# A sputter yield found with the chlorine on

**Leilani:** The zero crossing gives us $K$, the flux ratio at which chlorine covers half the surface. Below it chlorine is scarce, so doubling the chlorine flux $\Gamma_n$ gains more than doubling the ion flux $\Gamma_i$.

**Oduya:** I think the crossings also carry $Y_0$, the bare-surface sputter yield that we'd normally measure with the chlorine off.

**Leilani:** From rates taken with it on? The model yield per ion is $Y=Y_0+AR/(R+K)$, with $R=\Gamma_n/\Gamma_i$, and $A=1.277$ and $K=10.2$ fitted to synthetic germanium etch data at a given $Y_0=0.2$. The balance should belong to $K$.

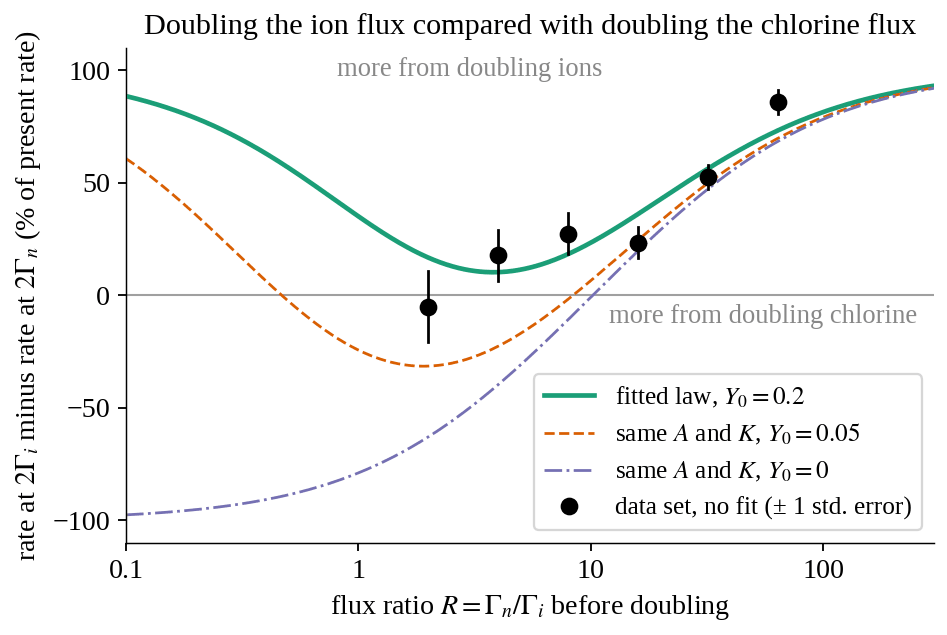

## One curve, two crossings

**Oduya:** Follow the dashed curve leftwards. It returns to zero, far below $K$.

**Leilani:** Where chlorine is scarcest, ions win again. So the crossing can't be $K$ alone.

**Oduya:** There the surface is almost bare, and sputtering supplies most of the rate. Only the dash-dotted curve, without sputtering, crosses at $K$.

**Leilani:** But the fit that gave $A$ and $K$ already assumed a $Y_0$.

**Oduya:** So don't borrow them: use both crossings. Equal doubled rates give a quadratic in $R$, with roots

$$R_1R_2=K^2y,\qquad R_1+R_2=K\left(1-\tfrac72y\right),$$

where $y=Y_0/Y_s$ and $Y_s=Y_0+A$ is the yield approached when chlorine is plentiful. Crossings at 0.47 and 8.4 give $K\approx10.2$ and $y\approx0.038$.

**Leilani:** The dashed curve's law levels off at $Y_s=1.327$, so $Y_0\approx0.05$. That's its label.

**Oduya:** And in an experiment, $Y_s$ is also measured with chlorine on. If a chlorine-off run then disagrees, the law or a reading is wrong.

## When no balance exists

**Leilani:** Then what does the solid curve tell us? It has no crossing to read.

**Oduya:** It gives a bound. As $y$ grows, the two crossings approach each other and merge at $y\approx0.103$. Above that, no flux ratio balances. The solid curve has $y=0.2/1.477\approx0.135$.

**Leilani:** Yet the leftmost black point is below zero.

**Oduya:** Look how far its error bar reaches. That point can't establish a crossing.